## Self-limited positive potential of an electron-irradiated insulator

### Statement

An insulating film under an electron beam emits $\delta$ secondary and $\eta$ backscattered electrons per incident electron. Let $V$ be its surface potential relative to the surrounding grounded collector, let $e>0$, and let $0\le\eta<1$ and $\delta+\eta>1$. If the secondary energy spectrum is proportional to $E/(E+W)^4$, the film charges from $V=0$ to the positive potential whose ratio $u=eV/W$ solves

$$\delta\,\frac{1+3u}{(1+u)^3}=1-\eta .$$

With $a=\delta/(1-\eta)>1$, the solution is

$$u=2\sqrt a\,\cos\!\left[\tfrac13\arccos\!\left(-\tfrac1{\sqrt a}\right)\right]-1 .$$

**Premises.**
- The barrier $eV$ returns every secondary of kinetic energy $E<eV$. Returned electrons are absorbed and release no others.
- All backscattered electrons escape.
- No charge leaks through the film, and the potential is uniform over the irradiated area.
- The yields keep their values at the beam energy $E_0$. The section on landing energy relaxes this for $\delta$.

### Dimensional analysis

At fixed yields, $W$ is the one energy scale besides $eV$, so $eV/W$ depends on $\delta$ and $\eta$ alone. The charge balance merges these two into $a$. Hence $V\propto W$ for every $W$: at fixed yields this parameter has neither a correction nor a crossover.

The distance from threshold is measured by

$$g=a-1=\frac{\delta+\eta-1}{1-\eta},\qquad g=\frac{u^2(3+u)}{1+3u}.$$

### Regimes

| Limit | Potential with leading correction |
|---|---|
| $\delta\to(1-\eta)^+$, or $\eta\to(1-\delta)^+$ for $\delta\le1$ | $eV\simeq W\left[\sqrt{g/3}+4g/9\right]$ |
| $\delta\to\infty$, or $\eta\to1^-$ | $eV\simeq W\left[\sqrt{3\delta/(1-\eta)}-4/3\right]$ |
| $\eta\to0$ at fixed $\delta>1$ | $eV\simeq W\left[u_0+\eta\,\dfrac{(1+u_0)(1+3u_0)}{6u_0}\right]$ |

Here $u_0$ is the solution at $\eta=0$, where $a=\delta$.

**Crossover.** Both outer limits scale as $\sqrt g$, but their prefactors are $1/\sqrt3$ and $\sqrt3$. The ratio $u/\sqrt g$ rises steadily from the first to the second and passes their geometric mean, 1, at

$$a=2,\qquad eV=W,\qquad \delta=2(1-\eta).$$

At fixed $\delta<2$ the crossover in backscatter yield lies at $\eta=1-\delta/2$. For $\delta>2$ the film is on the high-yield side for every $\eta\ge0$.

The closed form follows the two-term threshold curve at small $g$ and joins the two-term high-yield curve at large $g$, with the change-over around $g=1$. Plotted is $u=eV/W$ against $g$ on logarithmic axes; the yields keep their values at the beam energy and enter only through $g$. Each two-term form lies well above the closed form at the far end of the other's regime.

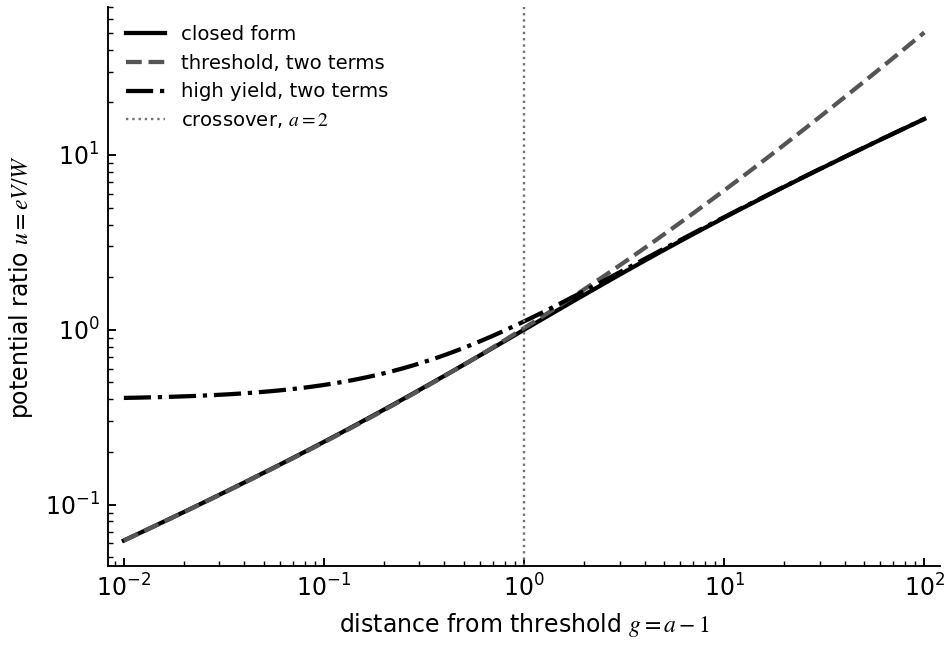

### Numbers for a model polymer film

The beam energy is $E_0=$ 300 eV. The model film has the assumed parameters $\delta=$ 1.4, $\eta=$ 0.1 and $W=$ 4 eV. They give $a=$ 1.56, $g=$ 0.556 and $u=$ 0.677.

| Formula | $V$ in volts |
|---|---|
| Closed form | 2.71 |
| Threshold, leading term | 1.72 |
| Threshold, two terms | 2.71 |
| High yield, leading term | 8.64 |
| High yield, two terms | 3.31 |
| Small $\eta$, two terms | 2.68 |

The film lies on the threshold side of the crossover, which would require $\delta=$ 1.80 at the same $\eta$, or $\eta=$ 0.300 at the same $\delta$. Of the two-term outer forms, the threshold form is the closer to the closed form.

### Proof of the balance and its solution

The normalised spectrum is $6W^2E/(E+W)^4$. Writing $E=(E+W)-W$, the fraction that passes the barrier is

$$F=6W^2\int_{eV}^{\infty}\frac{E\,dE}{(E+W)^4}
=6W^2\left[\frac1{2(W+eV)^2}-\frac{W}{3(W+eV)^3}\right]
=\frac{1+3u}{(1+u)^3}.$$

Let $j$ be the magnitude of the incident current density and $C>0$ a constant capacitance per area. Then

$$C\frac{dV}{dt}=j\,(\delta F+\eta-1),\qquad \frac{dF}{du}=-\frac{6u}{(1+u)^4}.$$

At $V=0$, $F=1$ and the right side is positive. It falls steadily with $V$ and tends to $j(\eta-1)<0$. It therefore has one positive zero, and the potential rises towards it. Below the zero the film gains positive charge, above it the film loses it, so the state is stable.

At the zero, $F=1/a$. With $x=1+u$ this becomes

$$x^3-3ax+2a=0 .$$

Put $x=2\sqrt a\cos\theta$. Since $4\cos^3\theta-3\cos\theta=\cos3\theta$, the cubic reduces to $\cos3\theta=-1/\sqrt a$. The principal value of the arccosine gives $\pi/6<\theta<\pi/3$, hence $x>\sqrt a>1$. This is the positive solution for $u$.

### Proof of the limits

**Threshold.** From $a=(1+u)^3/(1+3u)$,

$$g=\frac{u^2(3+u)}{1+3u}=3u^2-8u^3+O(u^4).$$

Set $p=\sqrt{g/3}$. Taking the root gives $p=u-\tfrac43u^2+O(u^3)$, and inversion gives $u=p+\tfrac43p^2+O(p^3)$, which is the first row of the table of regimes.

**High yield.** Set $r=\sqrt{3a}$, so that $x^3-r^2x+\tfrac23r^2=0$. Insert $x=r+c+d/r$. The terms in $r^2$ require $2c+\tfrac23=0$, and those in $r$ require $3c^2+2d=0$. Thus $c=-\tfrac13$, $d=-\tfrac16$, and

$$u=r-\frac43-\frac1{6r}+O(r^{-2}).$$

**Small backscatter yield.** Differentiating $\ln F=-\ln a$ gives

$$\frac{du}{d\ln a}=\frac{(1+u)(1+3u)}{6u}.$$

Since $d\ln a/d\eta=1/(1-\eta)$, which is 1 at $\eta=0$, the third row follows.

**Crossover.** The expression for $g$ gives

$$\frac{u^2}{g}=\frac{1+3u}{3+u},$$

whose derivative $8/(3+u)^2$ is positive. Hence $u/\sqrt g$ rises from $1/\sqrt3$ to $\sqrt3$ and equals 1 at $u=1$, where $g=1$.

### Landing energy

A positive surface raises the landing energy to $E_0+eV$. Let the secondary yield follow $\delta(1+eV/E_0)^{-n}$ with $n>0$, and keep $\eta$ fixed. With $w=W/E_0$ the balance is

$$a(1+wu)^{-n}F(u)=1 .$$

To first order in $w$ at fixed $a>1$, the yield factor lowers $\ln a$ by $nwu$. The sensitivity $du/d\ln a$ then gives

$$\Delta V=-\frac{n}{6}\,\frac{W^2}{eE_0}\,(1+u)(1+3u).$$

For an assumed $n=$ 0.5 the model film shifts by −0.0226 V. Solving the modified balance directly gives $V=$ 2.68 V.

Close to threshold, $g$ and $w$ are both small and the order of limits matters. With $g$ of order $w^2$ and $u$ of order $w$, the leading terms of the balance are

$$3u^2+nwu=g .$$

For $g\ll n^2w^2$ this yields $eV\simeq gE_0/n$: the falling yield limits the potential, and $W$ drops out. For $n^2w^2\ll g\ll1$ it returns $eV\simeq W\sqrt{g/3}$, limited by the barrier. The two leading forms meet at

$$g_c=\frac{n^2W^2}{3E_0^2}.$$

For the model film $g_c=$ 1.48 × 10⁻⁵, which is below its $g=$ 0.556, so the film lies on the barrier-limited side of this second crossover.